Dear colleague,

Here I derive the natural frequencies of your tensile nanobeam, modelled with two rigid clamps, for strong tension, to second order in the small bending parameter, and trace the first-order term to the clamps.

\section*{Premises and equation of motion}

The beam is uniform and straight, with length $L$, density $\rho$, cross-section $A$, second moment of area $I$ and Young's modulus $E$ along its axis. It carries a constant tensile force $N>0$. The deflection $w(x,t)$ is small, damping is absent, and rotary inertia and shear deformation are left out of the model. The kinetic energy is then $\frac12\int_0^L\rho A\,w_t^2\,dx$, and the potential energy is
\begin{equation}
U=\frac12\int_0^L\left(EI\,w_{xx}^2+N\,w_x^2\right)dx .
\end{equation}
The second term is the work done against the tension, $N$ times the extension $\frac12\int w_x^2\,dx$. At the clamps $w=w_x=0$, so the variations $\delta w$ and $\delta w_x$ vanish there. Hamilton's principle, with integration by parts, gives
\begin{equation}
\rho A\,w_{tt}=N\,w_{xx}-EI\,w_{xxxx}.
\end{equation}

Set $x=Ls$ and $w=W(s)\cos\omega t$, and define
\begin{equation}
\varepsilon=\sqrt{\frac{EI}{NL^2}},\qquad
\Lambda=\omega L\sqrt{\frac{\rho A}{N}} .
\end{equation}
With primes for $d/ds$, the mode problem is
\begin{equation}
\varepsilon^2W''''-W''=\Lambda^2W,\qquad W=W'=0\ \mbox{ at } s=0,1. \label{mode}
\end{equation}
Multiplying by $W$ and integrating by parts gives $\Lambda^2\int W^2ds=\int(\varepsilon^2W''^2+W'^2)\,ds>0$. Hence we may take $\Lambda>0$.

\section*{The frequency condition}

Trial functions $e^{\pm iks}$ and $e^{\pm qs}$, with $k,q>0$, solve the differential equation if
\begin{equation}
\Lambda^2=k^2+\varepsilon^2k^4,\qquad q^2=k^2+\frac1{\varepsilon^2}. \label{disp}
\end{equation}
The second relation follows because $\varepsilon^2q^4-q^2=q^2(\varepsilon^2q^2-1)=q^2\varepsilon^2k^2=k^2+\varepsilon^2k^4$. These four functions span the solutions.

Let $\xi=s-\frac12$. If $W(\xi)$ is a mode, $W(-\xi)$ solves the same problem, and so do their sum and difference, which are not both zero. Every frequency therefore belongs to an even or an odd mode.

For an even mode $W=a\cos k\xi+b\cosh q\xi$, the clamp conditions at $\xi=\frac12$ are
\begin{equation}
a\cos\frac k2+b\cosh\frac q2=0,\qquad
-ak\sin\frac k2+bq\sinh\frac q2=0 .
\end{equation}
A nonzero solution requires a vanishing determinant:
\begin{equation}
q\cos\frac k2\sinh\frac q2+k\sin\frac k2\cosh\frac q2=0 .
\end{equation}
Here $\cos(k/2)=0$ would force $\sin(k/2)=0$ as well, which is impossible, so we may divide by it. The same steps for $W=a\sin k\xi+b\sinh q\xi$ give the odd condition. With $T=\tanh(q/2)$,
\begin{equation}
\tan\frac k2=-\frac{q}{k}\,T\quad\mbox{(even)},\qquad
\tan\frac k2=\frac kq\,T\quad\mbox{(odd)}. \label{tan}
\end{equation}

Now write $k=n\pi+2\theta$ with integer $n\ge0$ and $0\le\theta<\pi/2$. The tangent is negative for even modes, so $n$ is odd and $\tan(k/2)=-\cot\theta$. It is positive for odd modes, so $n$ is even and $\tan(k/2)=\tan\theta$. Both conditions become
\begin{equation}
k=n\pi+2\arctan\left(\frac kq\,T^{\sigma}\right),\qquad \sigma=(-1)^n . \label{phase}
\end{equation}

The case $n=0$ has no solution. It would require $\tan(k/2)=kT/q$ with $0<k<\pi$. Since $\tan(k/2)>k/2$, this would give $\tanh(q/2)>q/2$, which is false for $q>0$.

For each $n\ge1$, the right side of (\ref{phase}) minus $k$ is positive at $k=n\pi$ and negative at $k=(n+1)\pi$, so a root lies between. For fixed $n$ and sufficiently small $\varepsilon$ it is unique. Indeed,
\begin{equation}
\frac{d}{dk}\frac kq=\frac{q^2-k^2}{q^3}=\frac1{\varepsilon^2q^3}<\varepsilon ,
\end{equation}
while $dT/dk$ is exponentially small in $1/\varepsilon$. The right side of (\ref{phase}) thus has slope $O(\varepsilon)$, below the slope 1 of the left side. The integer $n=1,2,\ldots$ therefore numbers the modes in order of rising frequency.

\section*{Expansion for strong tension}

Keep $n$ fixed and let $\varepsilon\to0$. Since $k<(n+1)\pi$, $k$ stays bounded, and
\begin{equation}
\frac kq=\frac{\varepsilon k}{\sqrt{1+\varepsilon^2k^2}}=\varepsilon k+O(\varepsilon^3).
\end{equation}
Because $q>1/\varepsilon$, $T^\sigma$ differs from 1 by an amount exponentially small in $1/\varepsilon$. With $\arctan z=z+O(z^3)$, condition (\ref{phase}) reduces to $k=n\pi+2\varepsilon k+O(\varepsilon^3)$, so
\begin{equation}
k=\frac{n\pi}{1-2\varepsilon}+O(\varepsilon^3)
=n\pi\left(1+2\varepsilon+4\varepsilon^2\right)+O(\varepsilon^3). \label{kexp}
\end{equation}
The first relation in (\ref{disp}) gives
\begin{equation}
\Lambda=k\sqrt{1+\varepsilon^2k^2}
=k\left(1+\frac{\varepsilon^2k^2}{2}\right)+O(\varepsilon^4).
\end{equation}
In the term already of order $\varepsilon^2$, $k$ may be replaced by $n\pi$. Inserting (\ref{kexp}) and restoring the units yields the result:
\begin{equation}
\omega_n=\frac{n\pi}{L}\sqrt{\frac{N}{\rho A}}
\left[1+2\varepsilon+\left(4+\frac{n^2\pi^2}{2}\right)\varepsilon^2+O(\varepsilon^3)\right]. \label{result}
\end{equation}

\section*{Where the linear term comes from}

Near the left clamp, the hyperbolic part of a mode is proportional to $e^{-qs}$, up to terms exponentially small in $1/\varepsilon$. It decays over the scaled distance $1/q=\varepsilon+O(\varepsilon^3)$, that is, over $\ell=\varepsilon L=\sqrt{EI/N}$ to leading order. This is the boundary layer in which bending brings the slope to zero.

The oscillating part, $\cos k\xi$ or $\sin k\xi$, vanishes at $k\xi=-n\pi/2$, or
\begin{equation}
s_0=\frac12-\frac{n\pi}{2k}=\frac{k-n\pi}{2k}=\varepsilon+O(\varepsilon^3).
\end{equation}
By symmetry the same holds at the right clamp. The oscillating part therefore fits a string of length $L-2\ell$, and its factor $1/(1-2\varepsilon)$ supplies both $2\varepsilon$ and $4\varepsilon^2$.

Hinged ends provide a check. With $W=W''=0$ at both ends, $W=\sin n\pi s$ solves the equation and
\begin{equation}
\Lambda=n\pi\sqrt{1+n^2\pi^2\varepsilon^2}
=n\pi\left(1+\frac{n^2\pi^2\varepsilon^2}{2}\right)+O(\varepsilon^4).
\end{equation}
There is no linear term. The remaining second-order term, $n^2\pi^2\varepsilon^2/2$, is the bending stiffness of the sine wave itself.

\section*{Your beam at low temperature}

Take an aluminium beam of length 50 $\mu$m at 4 K. I model it as a single crystal with its axis and cross-section edges along cube axes, a rectangular section, an assumed thickness $h=$ 100 nm in the direction of motion, an assumed tensile stress $\tau=N/A=$ 200 MPa at that temperature, and an assumed density of 2700 kg/m$^3$.

For the stiffness I use the compiled room-temperature values listed by D. N. Blaschke, $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa, and assume that they hold unchanged at 4 K. Under uniaxial stress the two transverse strains are equal, $\epsilon_t$, and the transverse stress vanishes: $0=C_{12}\epsilon+(C_{11}+C_{12})\epsilon_t$. The axial stress $C_{11}\epsilon+2C_{12}\epsilon_t=E\epsilon$ then gives
\begin{equation}
E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}},
\end{equation}
which is 63.1 GPa. For the rectangular section $I/A=h^2/12$, so the width cancels:
\begin{equation}
\varepsilon=\frac hL\sqrt{\frac{E}{12\,\tau}} .
\end{equation}
Its value is 0.0103, and the boundary layer length $\ell$ is 0.513 $\mu$m. For $n=1$ the linear term raises the frequency by 2.05 percent and the quadratic term by a further 0.0939 percent.

The table gives $f_n=\omega_n/2\pi$ in MHz for the bare string, for (\ref{result}) through second order, and from a numerical root of the full clamped-beam determinant. The last column is the relative difference between the latter two, in parts per million.

\begin{center}
\begin{tabular}{ccccc}
$n$ & string & second order & full root & difference \\ \hline
1 & 2.7217 & 2.7800 & 2.7801 & 22 \\
2 & 5.4433 & 5.5685 & 5.5689 & 61 \\
3 & 8.1650 & 8.3740 & 8.3750 & 120
\end{tabular}
\end{center}

In each row the difference is smaller than the second-order term of (\ref{result}).

The plot below shows $\omega_n$ divided by its bare string value against $\varepsilon$ for $n=1$ and $n=2$, from the full frequency condition and from (\ref{result}) through second order, with the linear term alone for comparison. At the model beam's $\varepsilon=$ 0.0103 the curves nearly coincide. Towards larger $\varepsilon$ the linear term falls short, more so for $n=2$, while the second-order result stays much closer to the full root.

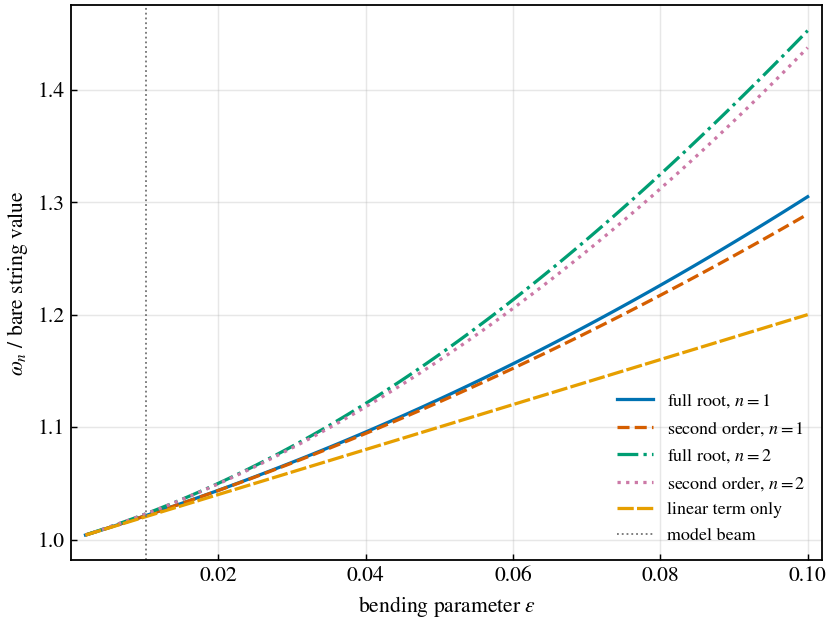

The correction matters when you infer stress from frequency. The bare string law gives $\tau_{\mathrm{app}}=\rho(2Lf_1)^2$. Applied to the second-order $f_1$ of this model beam, it returns 208.7 MPa instead of the 200 MPa put in.